**Walk exponents from tracer data on a sulfur-blocked square surface**

**Model**
- Square lattice, spacing a. Immobile sulfur blocks sites at random. The adsorbate tries one nearest-neighbour hop per time step; hops onto sulfur are rejected.
- Open fraction p tuned to the site-percolation threshold p_c = 0.593 (sulfur coverage 0.407).
- Premise: displacements stay far below the correlation length ξ, and the data lie in the power-law regime.

**Data** (made for this exercise, rounded)

⟨R²⟩ in a². Series A: start on the spanning cluster. Series B: start on any open site.

| t (steps) | A | B |
|---|---|---|
| 100 | 19.9 | 15.6 |
| 1000 | 98.1 | 72.3 |
| 10000 | 494 | 328 |
| 100000 | 2430 | 1510 |
| 1000000 | 12200 | 6880 |

Each ⟨R²⟩ has relative standard error ε = 0.01, rounding included. All errors are independent.

**Problem.** Find the walk dimension d_w, β/ν, μ/ν and the spectral dimension d_s, with errors.

**Theory**

Conventions, for p just above p_c:
- ξ ~ (p − p_c)^(−ν)
- spanning-cluster density P ~ (p − p_c)^β
- conductivity Σ ~ (p − p_c)^μ

1. Series A: ⟨R²⟩ ~ t^k, with k = 2/d_w.

2. Isolated clusters carry no long-range flow, so Σ ~ P D and D ~ (p − p_c)^(μ−β). Matching at ξ: crossing time ~ ξ^d_w, hence D ~ ξ^(2−d_w). Equate powers:
 d_w = 2 + (μ − β)/ν.

3. At p_c, scaling puts a share ~ r^(−β/ν) of open sites on clusters larger than r. Let r(t) ~ t^(1/d_w). Walkers on larger clusters have R² ~ r(t)²; on smaller ones R² saturates at the cluster radius squared. With b = β/ν < 2, lengths in a and unit prefactors:
 ⟨R²⟩ = ∫₁^r b x^(1−b) dx + r^(2−b) = (2r^(2−b) − b)/(2 − b).
 At large r, series B gives ⟨R²⟩ ~ t^k′, with k′ = (2 − b)/d_w. Writing k′ = 2/d_w′:
 d_w′ = d_w/(1 − β/(2ν)).

4. Cluster mass ~ r^d_f, with d_f = 2 − β/ν. A walker spread over r(t)^d_f sites returns with probability ~ t^(−d_s/2), so d_s = 2d_f/d_w.

**Inversion**

β/ν = 2(1 − k′/k)
μ/ν = 2(1 − k′)/k
d_s = 2k′

**Fit**

Times step by factors of 10, so the least-squares slope of ln⟨R²⟩ against ln t is
k = [2 ln(R₅²/R₁²) + ln(R₄²/R₂²)]/(10 ln 10),
where R_i² is the i-th entry. A common calibration factor in ⟨R²⟩ cancels.

Slope error, same for both series: s = ε/(√10 ln 10) = 0.0014.

k = 0.6969, k′ = 0.6609.

**Errors** (first order)

- δd_w = 2s/k²
- δd_w′ = 2s/k′²
- δ(β/ν) = (2s/k)√(1 + (k′/k)²)
- δ(μ/ν) = (2s/k)√(1 + ((1 − k′)/k)²)
- δd_s = 2s

**Answer**

| quantity | value | error |
|---|---|---|
| d_w | 2.870 | 0.006 |
| d_w′ | 3.026 | 0.006 |
| β/ν | 0.103 | 0.005 |
| μ/ν | 0.973 | 0.004 |
| d_s | 1.322 | 0.003 |

β/ν rests on the small difference k − k′: its relative error is 27 times that of k. The exponents β, μ and ν stay undetermined separately, since k and k′ fix only their ratios.

Time t runs along the logarithmic axis of the figure, which shows ⟨R²⟩/t^k in a² with the least-squares fits, k being held at 0.6969 for both series. Series A stays level, while series B falls from 0.63 to 0.45 over the measured times. This slow fall, as t^(k′−k), is the small difference that fixes β/ν.

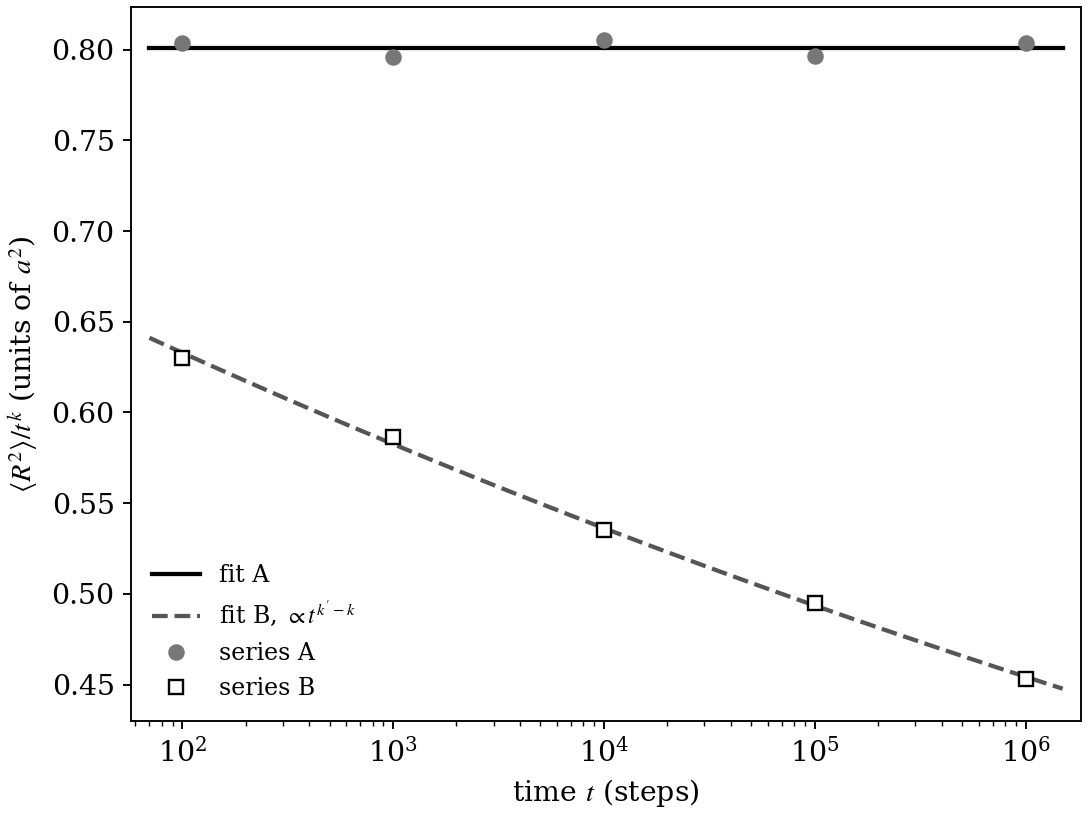

